**Is there an upper limit on the NRTL non-randomness parameter for demixing?**

I want to model ethyl acetate + water with the NRTL equation, using $\alpha=0.3$ and a single energy parameter $\tau_{12}=\tau_{21}=\tau$. In the one-parameter Margules model I can make the equimolar mixture unstable by raising the interaction parameter far enough. Does that still work in NRTL, or is there a value of $\alpha$ above which no $\tau$ will do it? If there is such a limit, where does it come from, and does it rule out demixing at other compositions too?

---

**Answer**

There is a limit. With $G=e^{-\alpha\tau}$, the equimolar mixture is unstable if and only if

$$\frac{8\tau G^2}{(1+G)^3}>1,$$

and for $\alpha\ge0$ this inequality has solutions $\tau$ if and only if $\alpha<0.4277$. The limit concerns the equimolar composition: for every $\alpha\ge 0$, a value $\tau\ge 27/8$ makes some composition unstable. The derivation follows.

### 1. Premises

Take a binary liquid at fixed temperature $T$ and pressure, with mole fractions $x_1=x$ and $x_2=1-x$. Measure its molar Gibbs energy from that of the unmixed pure liquids, in units of $RT$, where $R$ is the gas constant:

$$\phi(x)=\frac{\Delta g_{\rm mix}}{RT}=x\ln x+(1-x)\ln(1-x)+\psi(x).$$

The excess part $\psi=g^E/RT$ is given by the NRTL (non-random two-liquid) expression, which I take as the definition of the model:

$$\psi=x_1x_2\left[\frac{\tau_{21}G_{21}}{x_1+x_2G_{21}}+\frac{\tau_{12}G_{12}}{x_2+x_1G_{12}}\right],\qquad G_{ij}=e^{-\alpha\tau_{ij}}.$$

The dimensionless parameters are independent of composition. I assume $\alpha\ge0$ and the symmetric case $\tau_{12}=\tau_{21}=\tau$, so that $G_{12}=G_{21}=G>0$. Then

$$\psi=\tau G\,x(1-x)\left(\frac1{D_1}+\frac1{D_2}\right),\tag{1}$$

with

$$D_1=x+(1-x)G,\qquad D_2=1-x+xG.$$

Both denominators are positive. The replacement $x\to1-x$ exchanges them, so $\phi$ is symmetric about $x=1/2$.

To define instability, divide a homogeneous sample into two equal amounts with compositions $x+\delta$ and $x-\delta$. This conserves both components, and for bulk phases it changes the reduced molar Gibbs energy by

$$\tfrac12\left[\phi(x+\delta)+\phi(x-\delta)\right]-\phi(x)=\tfrac12\phi''(x)\,\delta^2+O(\delta^4).$$

I call the composition $x$ **unstable** if $\phi''(x)<0$, because an arbitrarily small separation then lowers the Gibbs energy. A composition with $\phi''>0$ is locally stable, which leaves open a split into distant compositions. If $\phi''\ge0$ on the whole interval $0<x<1$, then $\phi$ is convex and no split lowers the Gibbs energy.

### 2. The curvature at any composition

The ideal part of $\phi$ has the second derivative $1/x+1/(1-x)=1/[x(1-x)]$.

For the excess part, put $b=1-G$, so that $D_1=G+bx$ and $D_1'=b$. The product rule gives

$$\left[\frac{x(1-x)}{D_1}\right]''=-\frac{2}{D_1}-\frac{2b(1-2x)}{D_1^2}+\frac{2b^2x(1-x)}{D_1^3}.$$

Over the common denominator $D_1^3$, the numerator factorises:

$$-2\left[D_1^2+(1-2x)bD_1-x(1-x)b^2\right]=-2\,(D_1-bx)\left[D_1+b(1-x)\right].$$

The first factor is $D_1-bx=G$, and the second is $G+b=1$. Hence

$$\left[\frac{x(1-x)}{D_1}\right]''=-\frac{2G}{D_1^3}.$$

The term with $D_2$ follows from $x\to1-x$, which does not change the sign of a second derivative. Inserting both terms in (1) and adding the ideal part,

$$\phi''(x)=\frac{1-S(x)}{x(1-x)},\qquad S(x)=2\tau G^2x(1-x)\left(\frac1{D_1^3}+\frac1{D_2^3}\right).\tag{2}$$

A composition is therefore unstable if and only if $S(x)>1$. For $\tau\le0$ we have $S\le0$ at every composition, so the liquid does not demix. From here on, $\tau>0$.

### 3. The equimolar criterion

At $x=1/2$ we have $x(1-x)=1/4$ and $D_1=D_2=(1+G)/2$, so the bracket in (2) equals $16/(1+G)^3$. Writing $S_0=S(1/2)$, we get $\phi''(1/2)=4(1-S_0)$, and the equimolar mixture is unstable if and only if

$$\boxed{S_0=\frac{8\tau G^2}{(1+G)^3}>1.}\tag{3}$$

For $\alpha=0$ we have $G=1$ and $D_1=D_2=1$. Equation (1) becomes the Margules form $\psi=A\,x(1-x)$ with $A=2\tau$. Since $S_0=\tau$ in this case, (3) reduces to the Margules condition

$$A=2\tau>2.$$

Here $S_0$ grows without bound as $\tau$ increases. For $\alpha>0$, raising $\tau$ also lowers $G$, and $S_0$ behaves as $8\tau e^{-2\alpha\tau}$ at large $\tau$. It therefore returns to zero, and the question is whether its maximum exceeds 1.

### 4. The limit on $\alpha$

For $\alpha>0$, introduce $s=\alpha\tau$. Then $G=e^{-s}$ and $\tau=s/\alpha$, which separates the two parameters:

$$S_0=\frac{f(s)}{\alpha},\qquad f(s)=\frac{8s\,e^{-2s}}{(1+e^{-s})^3}.$$

Condition (3) now reads

$$\alpha<f(s).\tag{4}$$

At fixed $\alpha$, varying $\tau$ takes $s$ through all positive values. So (4) has a solution if and only if $\alpha$ lies below the maximum of $f$.

The function $f$ is positive and tends to zero both as $s\to0$ and as $s\to\infty$. Its logarithmic derivative is

$$\frac{d\ln f}{ds}=\frac1s-2+\frac{3}{1+e^{s}}.$$

Both $1/s$ and $3/(1+e^s)$ decrease strictly, so this derivative falls monotonically from $+\infty$ to $-2$. It has a single zero $s_*$, below which $f$ rises and above which $f$ falls. Solving

$$\frac1{s_*}+\frac3{1+e^{s_*}}=2$$

numerically gives $s_*=0.8884$, and so

$$\boxed{\alpha_{\max}=f(s_*)=0.4277.}\tag{5}$$

There are three cases:

- For $0<\alpha<\alpha_{\max}$, the equation $f(s)=\alpha$ has two roots $s_-<s_*<s_+$. The equimolar mixture is unstable in the finite window $\tau_-<\tau<\tau_+$, where $\tau_\pm=s_\pm/\alpha$.
- For $\alpha=\alpha_{\max}$, the window has closed. The curvature $\phi''(1/2)$ touches zero at $\tau=s_*/\alpha_{\max}=2.08$ and is positive for other $\tau$.
- For $\alpha>\alpha_{\max}$, the equimolar mixture is locally stable for every $\tau$.

The quantity $S_0$ of (3) is plotted against $\tau$ for one value of $\alpha$ from each case. For $\alpha=0.3$ it exceeds 1, making the equimolar mixture unstable, between $\tau_-=1.28$ and $\tau_+=5.34$. For $\alpha_{\max}=0.4277$ the curve only touches 1 at $\tau=2.08$, and for $\alpha=0.6$ it stays below 1 throughout.

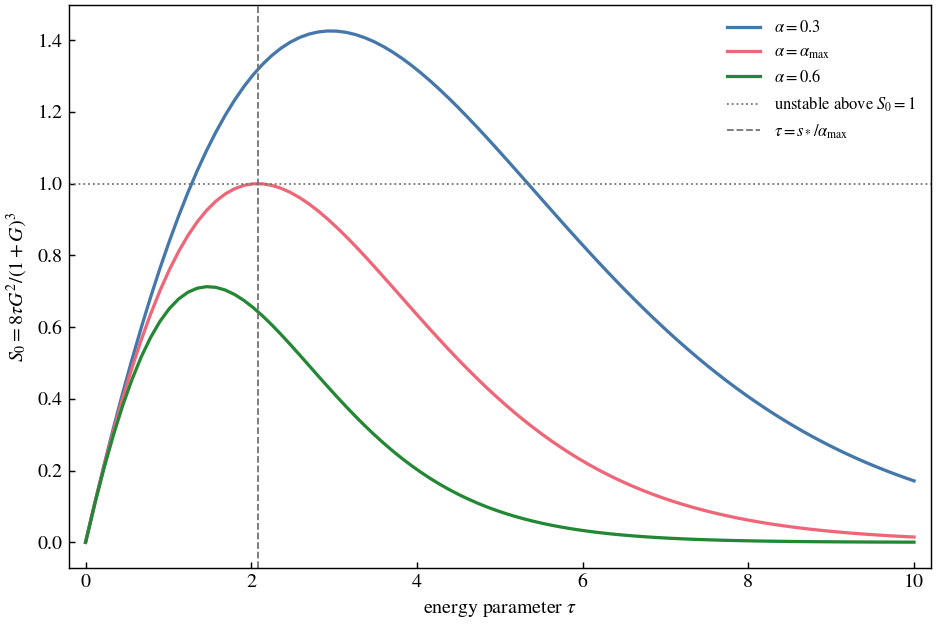

### 5. Other compositions

To compare $S(x)$ with $S_0$, define

$$u=2x-1,\qquad k=\frac{1-G}{1+G}=\tanh\frac{s}{2}.$$

Then $x(1-x)=(1-u^2)/4$ and $D_{1,2}=\tfrac12(1+G)(1\pm ku)$. Using

$$\frac1{(1+ku)^3}+\frac1{(1-ku)^3}=\frac{2(1+3k^2u^2)}{(1-k^2u^2)^3}$$

in (2), and abbreviating $w=u^2$ and $q=k^2$, we obtain

$$S=S_0\,h(w),\qquad h(w)=\frac{(1-w)(1+3qw)}{(1-qw)^3}.\tag{6}$$

Here $h(0)=1$, $h(1)=0$, and differentiation gives

$$\frac{dh}{dw}=\frac{(6q-1)-2q(4-3q)\,w-3q^2w^2}{(1-qw)^4}.$$

Since $0\le q<1$, neither of the terms containing $w$ in the numerator is positive. The sign of $6q-1$ thus distinguishes two regimes.

**For $q\le1/6$**, $h$ decreases strictly and $S$ is largest at the equimolar point. In terms of $s$, this regime is

$$\alpha\tau\le s_c=2\,\mathrm{artanh}\frac1{\sqrt6}=0.8670.$$

Within it, (3) is necessary and sufficient for the model to have a miscibility gap at all.

**For $q>1/6$**, $h$ initially rises, so $S$ is largest away from the equimolar point. Other compositions can then be unstable while $S_0<1$.

An explicit composition shows that this happens. Choose $x=G/(2+G)$, for which $1-x=2/(2+G)$ and $D_1=3G/(2+G)$. Dropping the positive $D_2$ term in (2) gives a lower bound:

$$S>2\tau G^2\,\frac{2G}{(2+G)^2}\,\frac{(2+G)^3}{27G^3}=\frac{4\tau(2+G)}{27}>\frac{8\tau}{27}.$$

For $\tau\ge27/8$, this composition and its mirror image are unstable whatever the value of $\alpha\ge0$. Choosing $\alpha>\alpha_{\max}$ therefore removes the instability at $x=1/2$, but it does not make the model miscible for all $\tau$.

### 6. Spinodal and coexisting compositions

Suppose $S_0>1$ and $\alpha\tau\le s_c$. Then $S$ falls monotonically from $S_0$ to zero as $|u|$ goes from 0 to 1. There is a single unstable interval $|u|<u_s$, whose ends, the spinodal points, satisfy

$$S_0\,h(u_s^2)=1.\tag{7}$$

In the variable $u$, equation (1) reads

$$\psi=\frac{\tau G}{1+G}\,\frac{1-u^2}{1-k^2u^2}.$$

The derivative of the last fraction is $-2u(1-k^2)/(1-k^2u^2)^2$, and $1-k^2=4G/(1+G)^2$. The ideal part of $\phi$ contributes $\mathrm{artanh}\,u$, so

$$\frac{d\phi}{du}=\mathrm{artanh}\,u-\frac{S_0\,u}{(1-k^2u^2)^2}.$$

This slope starts from zero at $u=0$, decreases up to $u_s$, and then increases to $+\infty$ as $u\to1$. It has a single positive zero $u_b>u_s$:

$$\mathrm{artanh}\,u_b=\frac{S_0\,u_b}{(1-k^2u_b^2)^2}.\tag{8}$$

By symmetry, $\pm u_b$ are two equally deep global minima of $\phi$, and a horizontal line is tangent to both. The intercepts of a tangent at $x=1$ and $x=0$ are the two chemical potentials, measured from the pure liquids in units of $RT$. A common tangent thus makes each chemical potential equal in the two phases, and the coexisting liquids have $x=(1\pm u_b)/2$.

### 7. Illustration: ethyl acetate + water at $\alpha=0.3$

Let component 1 stand for ethyl acetate and component 2 for water. The symmetry $\tau_{12}=\tau_{21}$ is an assumption, and I take an assumed value $\tau=2$. The results belong to this model and are not measured properties of the real pair.

Since $\alpha=0.3$ lies below $\alpha_{\max}$, a window exists. The roots of $f(s)=\alpha$ are $s_-=0.384$ and $s_+=1.60$, so the equimolar mixture is unstable for

$$1.28<\tau<5.34.$$

Because $s_-<s_c$, the lower end is also the threshold for demixing at any composition, to be compared with $\tau=1$ in the Margules case. The upper end exceeds $27/8$, so beyond it the equimolar mixture regains local stability while other compositions remain unstable.

The assumed $\tau=2$ lies inside the window. It gives $G=0.549$, $k=0.291$ and

$$S_0=1.30>1,\qquad \phi''(1/2)=−1.19.$$

Also $\alpha\tau=0.60<s_c$, so (7) and (8) apply. Equation (7) gives $u_s=0.596$, which makes ethyl acetate mole fractions between $0.202$ and $0.798$ unstable. Equation (8) gives $u_b=0.847$.

By the lever rule, the equimolar model mixture separates into equal molar amounts of a water-rich liquid with $x=0.076$ and an ester-rich liquid with $x=0.924$. The separation lowers its molar Gibbs energy by $0.072\,RT$.